## Appendix: The quasi-steady assumption in the linear-parabolic growth law

### Model

A planar modified layer of thickness $x(t)$ grows at fixed temperature. New material forms at the buried interface and displaces the older material rigidly. In the frame of the layer, the free surface therefore stays at $z=0$ and the interface lies at $z=x$.

The dissolved reactant has concentration $C(z,t)$ and equilibrium concentration $C^*$, and it does not change the layer's volume. The amount bound per volume of layer is $N$, counted in the same species as $C$: O₂ molecules for Si + O₂ → SiO₂. The supply coefficient $h$, diffusivity $D$ and first-order rate constant $k$ are constant, as are $C^*$ and $N$. Growth starts from $x=0$ at $t=0$, so $\tau=0$ in the law $x^2+Ax=B(t+\tau)$.

With $C_i=C(x,t)$ and a dot for the time derivative,

$$\partial_t C=D\,\partial_z^2C \qquad (0<z<x), \tag{1}$$

$$-D\,\partial_zC=h\,(C^*-C) \qquad (z=0), \tag{2}$$

$$-D\,\partial_zC-C_i\dot x=kC_i=N\dot x \qquad (z=x). \tag{3}$$

The left side of (3) is the flux relative to the moving interface. Define

$$\ell_h=\frac Dh,\quad \ell_k=\frac Dk,\quad \ell=\ell_h+\ell_k,\quad A=2\ell,\quad B=\frac{2DC^*}{N},\quad \varepsilon=\frac{C^*}{N}.$$

### Where the assumption enters

In the variables $c=C/C^*$, $\zeta=z/\ell$, $u=x/\ell$ and $s=\varepsilon Dt/\ell^2$, the parameter $\varepsilon$ remains in two places:

$$\varepsilon\,\partial_sc=\partial_\zeta^2c,\qquad -\partial_\zeta c\,\big|_{\zeta=u}=(1+\varepsilon c)\,\frac{du}{ds}.$$

The quasi-steady assumption drops both terms in $\varepsilon$. The first is the accumulation of reactant within the layer; the second is the reactant that stays dissolved in newly formed material. Without them a single flux $J$ crosses the three resistances $1/h$, $x/D$ and $1/k$ in series:

$$J=\frac{DC^*}{x+\ell},\qquad C=C^*\,\frac{x+\ell_k-z}{x+\ell}. \tag{4}$$

Integrating $N\dot x=J$ gives the linear-parabolic law for the uncorrected thickness $x_0$,

$$x_0^2+Ax_0=Bt. \tag{5}$$

### The balance without the assumption

Introduce a weighted content of dissolved reactant,

$$M(t)=\int_0^x(z+\ell_h)\,C\,dz.$$

Differentiating, inserting (1) and integrating by parts gives

$$\dot M=(x+\ell_h)\big[C_i\dot x+D\,\partial_zC\big]_{z=x}+D\big[C-\ell_h\,\partial_zC\big]_{z=0}-DC_i.$$

By (3) the first bracket is $-N\dot x$, and $DC_i=N\ell_k\dot x$. By (2) the second bracket is $C^*$. Hence $\dot M=DC^*-N(x+\ell)\dot x$, and since $M(0)=0$,

$$x^2+Ax+\frac{2M}{N}=Bt. \tag{6}$$

This relation holds to all orders in $\varepsilon$, and it bounds the error of (5). For a growing layer, both boundary conditions are of Robin type with positive coefficients, so the maximum principle gives $0\le C\le C^*$. It follows that

$$0\le \frac{2M}{N}\le\varepsilon\,(x^2+2\ell_hx)\le\varepsilon f(x),\qquad f(x)=x^2+Ax.$$

Equations (5) and (6) then give $f(x)\le f(x_0)\le(1+\varepsilon)f(x)\le f\big((1+\varepsilon)x\big)$. Because $f$ increases,

$$\frac{x_0}{1+\varepsilon}\le x\le x_0. \tag{7}$$

### First correction

The term $2M/N$ already carries a factor $\varepsilon$, so the profile (4) suffices to evaluate it to first order. With $p=\ell_h\ell_k/\ell^2=hk/(h+k)^2$, which cannot exceed 1/4, the corrected law is

$$x^2+Ax+\varepsilon\,G(x)=Bt,\qquad G(x)=\frac{x^3/3+\ell x^2+2p\ell^2x}{x+\ell}. \tag{8}$$

Put $x=x_0+\delta x$ and linearise. Then $(2x_0+A)\,\delta x=-\varepsilon G(x_0)$, or

$$\frac{\delta x}{x_0}=-\varepsilon\,g(u_0),\qquad g(u)=\frac{u^2+3u+6p}{6(1+u)^2},\qquad u_0=\frac{x_0}{\ell}. \tag{9}$$

The factor $g$ starts at $p$ for a thin layer and tends to 1/6 for a thick one. Its maximum lies at $u=3(1-4p)$ and equals $(3-8p)/[16(1-3p)]$. This maximum rises from 3/16 at $p=0$ to 1/4 at $p=1/4$.

At what thickness does the quasi-steady assumption cause the largest relative error? The plot shows $g(u_0)$ from (9), the first-order relative deficit in units of $\varepsilon$, for $p=0$, 1/12, 1/6 and 1/4: as $p$ grows, the maximum moves from $u_0=3$ toward zero thickness. The curves differ widely for a thin layer, but none exceeds 1/4, and all approach 1/6 once $x_0\gg\ell$.

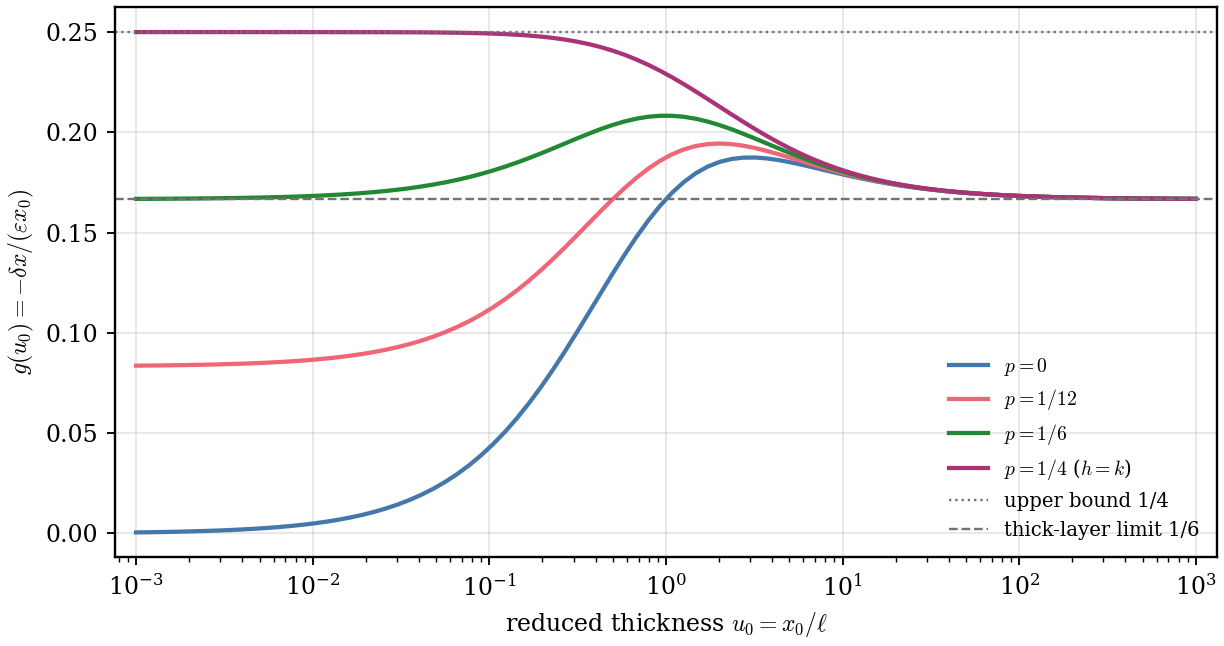

Polynomial division turns (8) into

$$\Big(1+\frac\varepsilon3\Big)(x^2+Ax)+2\varepsilon\Big(p-\frac13\Big)\frac{\ell^2x}{x+\ell}=Bt.$$

For $x\gg\ell$ the last term on the left tends to a constant, which acts as a time offset. The thick layer thus keeps the linear-parabolic form, with $A$ unchanged and $B$ replaced by $B/(1+\varepsilon/3)$.

In the limit $A=0$, equations (1)–(3) have Neumann's similarity solution $x=2\lambda\sqrt{Dt}$, where $\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon$. Its expansion, $x^2=Bt\,(1-\varepsilon/3+\dots)$, agrees with (8).

### Size for dry oxidation of silicon

Consider a model oxide growing in dry O₂ for 36000 s. Assume $C^*$ = 5 × 10¹⁶ cm⁻³, $N$ = 2.2 × 10²² cm⁻³ and $h$ = 3 cm/s at all three temperatures, together with the assumed values of $D$ and $k$ in the table. The results belong to this model, for which $\varepsilon$ = 2.27 × 10⁻⁶.

| Quantity | 900 °C | 1000 °C | 1100 °C |
|---|---|---|---|
| $D$, assumed (cm²/s) | 2.5 × 10⁻⁹ | 7 × 10⁻⁹ | 1.6 × 10⁻⁸ |
| $k$, assumed (cm/s) | 2 × 10⁻⁴ | 9 × 10⁻⁴ | 4 × 10⁻³ |
| $A$ (nm) | 250 | 156 | 80.1 |
| $B$ (nm²/s) | 1.14 | 3.18 | 7.27 |
| $x_0$ from (5) (nm) | 113 | 269 | 473 |
| $g(u_0)$ | 0.162 | 0.187 | 0.178 |
| $\delta x/x_0$ from (9) | −3.69 × 10⁻⁷ | −4.26 × 10⁻⁷ | −4.04 × 10⁻⁷ |
| $\delta x$ (nm) | −4.16 × 10⁻⁵ | −1.15 × 10⁻⁴ | −1.91 × 10⁻⁴ |

At each temperature the first correction thins the layer by less than one picometre. Since $g\le1/4$, its relative size cannot exceed 5.68 × 10⁻⁷ for any oxidation time or any choice of $D$, $k$ and $h$. To all orders, (7) limits the relative deficit to $\varepsilon/(1+\varepsilon)$ = 2.27 × 10⁻⁶, which amounts to 0.00108 nm for the thickest layer in the table.